The solid angle of a ligand is the share of all directions from the metal atom M that the ligand blocks. Unlike a cone angle, it depends on the gaps between substituents as well as on their outer edges. The example is a geometric model of a phosphine with three unequal substituents, each reduced to one sphere; the phosphorus atom P itself is not counted.

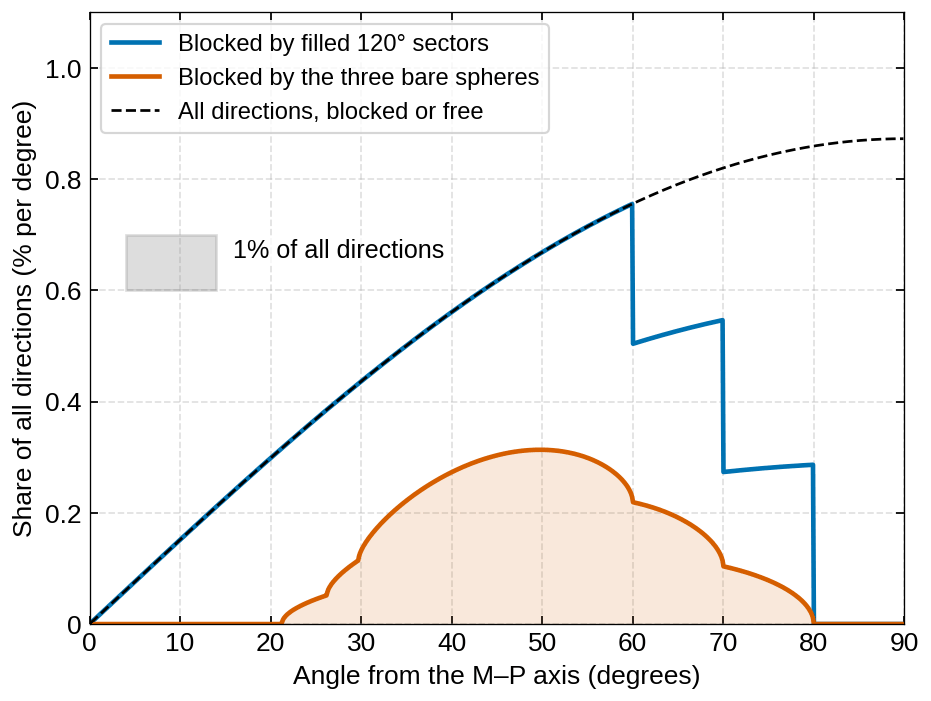

Area under a curve gives the blocked share, and the grey rectangle sets the scale. In the sector model, each substituent fills a third of the circle around the axis, out to its own edge. Up to the first drop, the blue curve follows the dashed one, so a complete cap is blocked: $(1-\cos 60^\circ)/2 = 25\%$ of all directions. The two lower steps add about 5% and 3%, for a total near 33%.

The share blocked by the bare spheres is found by counting how many grey rectangles would fit under the orange curve. The count falls far short of 33. The opening around the axis, where the orange curve is still at zero, explains only about 3 of the missing percentage points, because rings of directions close to the axis are small. Most of the loss lies farther out, in the gaps between the spheres.